A single level coupled to the side of a conducting chain can block electrons completely at one energy, by destructive interference. Near this node the transmission grows as the square of the energy distance. If the node lies exactly at the chemical potential $\mu$, a purely quadratic transmission gives the simple result $L = \tfrac{21}{5}L_0$. Here $L=\kappa/(GT)$ compares the thermal conductance $\kappa$ with the electrical conductance $G$, and $L_0$ is the Wiedemann-Franz value.

The solid curves use the full transmission of a model chain with round parameters, for coherent, non-interacting electrons. The node has width $\gamma = 0.25$ eV, and $\mu$ is at the band centre. Only heat carried by electrons is counted, so a phonon contribution would have to be subtracted from a measured $\kappa$ before comparing.

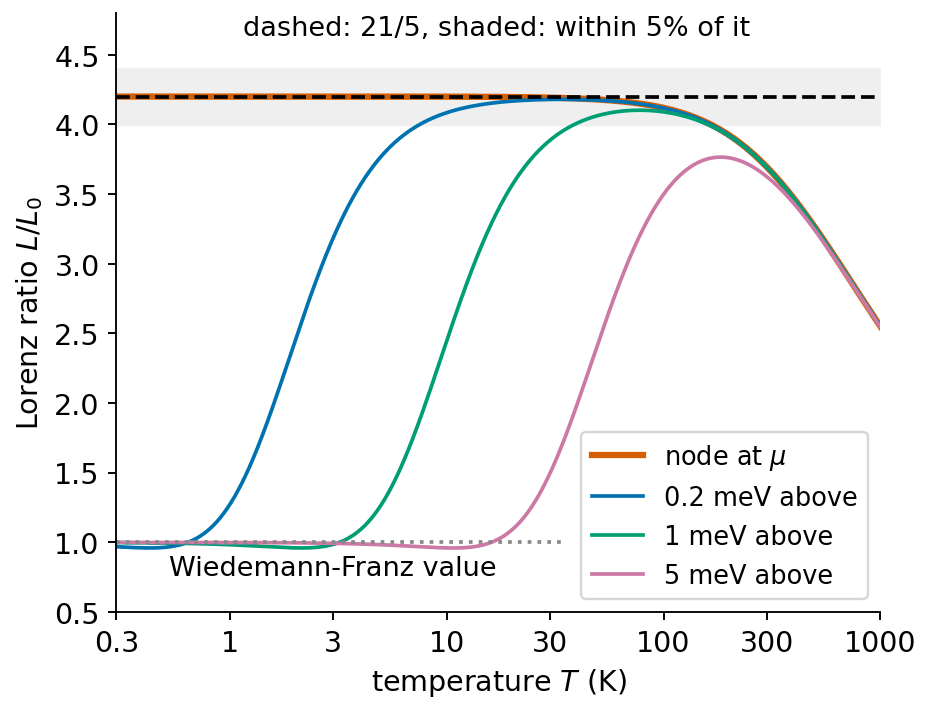

**Exercise**

Call the simple result good enough when it lies inside the shaded band. Let $\delta$ be the height of the node above $\mu$, and use $k_B = 0.0862$ meV/K.

1. For each solid curve, find the temperature range in which $21/5$ is good enough.
2. Express the lower limit through $k_BT/\delta$ and the upper limit through $k_BT/\gamma$. What range would you quote for $\delta = 0.5$ meV, which isn't drawn?
3. Estimate the largest $\delta$ for which any such range exists. Test your method on the summits of the green and pink curves.

**Solution**

**1. Reading the limits.** Follow the lower edge of the band from left to right. The blue curve crosses it about three quarters of the way from the 3 K tick to the 10 K tick. The axis is logarithmic, so this means

$$T \approx 3\,(10/3)^{0.75}\ \text{K} \approx 7.4\ \text{K}.$$

The green curve enters about a fifth of the way from 30 to 100 K, at roughly 38 K. The orange curve is inside from the left end of the plot.

All three leave the band almost together, about halfway between the 100 and 300 K ticks, near 170 K. The pink curve has no range at all.

**2. Two limits with different origins.** The offset grows fivefold from blue to green, and so does the entry temperature, within reading accuracy. The lower limit is therefore set by $k_BT/\delta$. From the blue curve,

$$\frac{k_BT}{\delta} \approx \frac{0.0862\times 7.4}{0.2} \approx 3.2,$$

or 37 K for each meV of offset. Well below this limit, the thermal window sits on the flank of the node. Once it is narrow enough for the transmission to be nearly constant across it, the ordinary Wiedemann-Franz law returns.

The common exit doesn't depend noticeably on these small offsets. It comes from the finite width of the node: a hot window reaches energies where the transmission no longer grows quadratically. At 170 K, $k_BT\approx 14.7$ meV, so

$$\frac{k_BT}{\gamma}\approx 0.059 \approx \frac{1}{17}.$$

The simple formula thus needs

$$3.2\,\delta \lesssim k_BT \lesssim \gamma/17,$$

provided that the two limits are well separated. For $\delta=0.5$ meV this gives about 19 to 170 K.

**3. When the range closes.** Near the closing point both errors matter at once, so we need to know how they grow.

$L$ measures the spread in energy of the transmitted electrons. This model is symmetric about the band centre, so moving the node from above $\mu$ to below it only mirrors their energy distribution and leaves the spread unchanged. The offset error must then start as $(\delta/k_BT)^2$. With the node at $\mu$, the transmission is even in energy, so its first departure from the quadratic form gives an error proportional to $(k_BT/\gamma)^2$.

Both errors lower $L$. Let $T_1 = 37\ \text{K}\times\delta/\text{meV}$ and $T_2=170$ K be the temperatures at which each error alone reaches 5%. To leading order, the total relative shortfall is

$$5\%\left[\left(\frac{T_1}{T}\right)^2+\left(\frac{T}{T_2}\right)^2\right].$$

It is smallest at $T=\sqrt{T_1T_2}$, where it equals $10\%\times T_1/T_2$. This point is the summit of the curve.

*Green:* $T_1=37$ K puts the summit at $\sqrt{37\times170}\approx 79$ K, with a shortfall of 2.2%, hence $L/L_0\approx 4.11$. Compare this with the drawn maximum: height and position both agree within reading accuracy.

*Pink:* $T_1=185$ K predicts a summit of about 3.74 near 177 K. Read the drawn one and you will find it slightly higher and slightly further right. A shortfall of 11% already strains a leading-order estimate, but the method still finds the right place.

For the summit to reach the band, the shortfall may be at most 5%. This requires $T_1\le T_2/2 = 85$ K, or

$$\delta \lesssim \frac{85}{37}\ \text{meV}\approx 2.3\ \text{meV},$$

about one hundredth of $\gamma$. That is half the offset at which $T_1$ and $T_2$ would coincide, because there each error would use up the full 5% by itself. The same model calculated for $\delta=2$ meV peaks at 4.01, just above the lower edge of the band at 3.99, so the estimate holds up.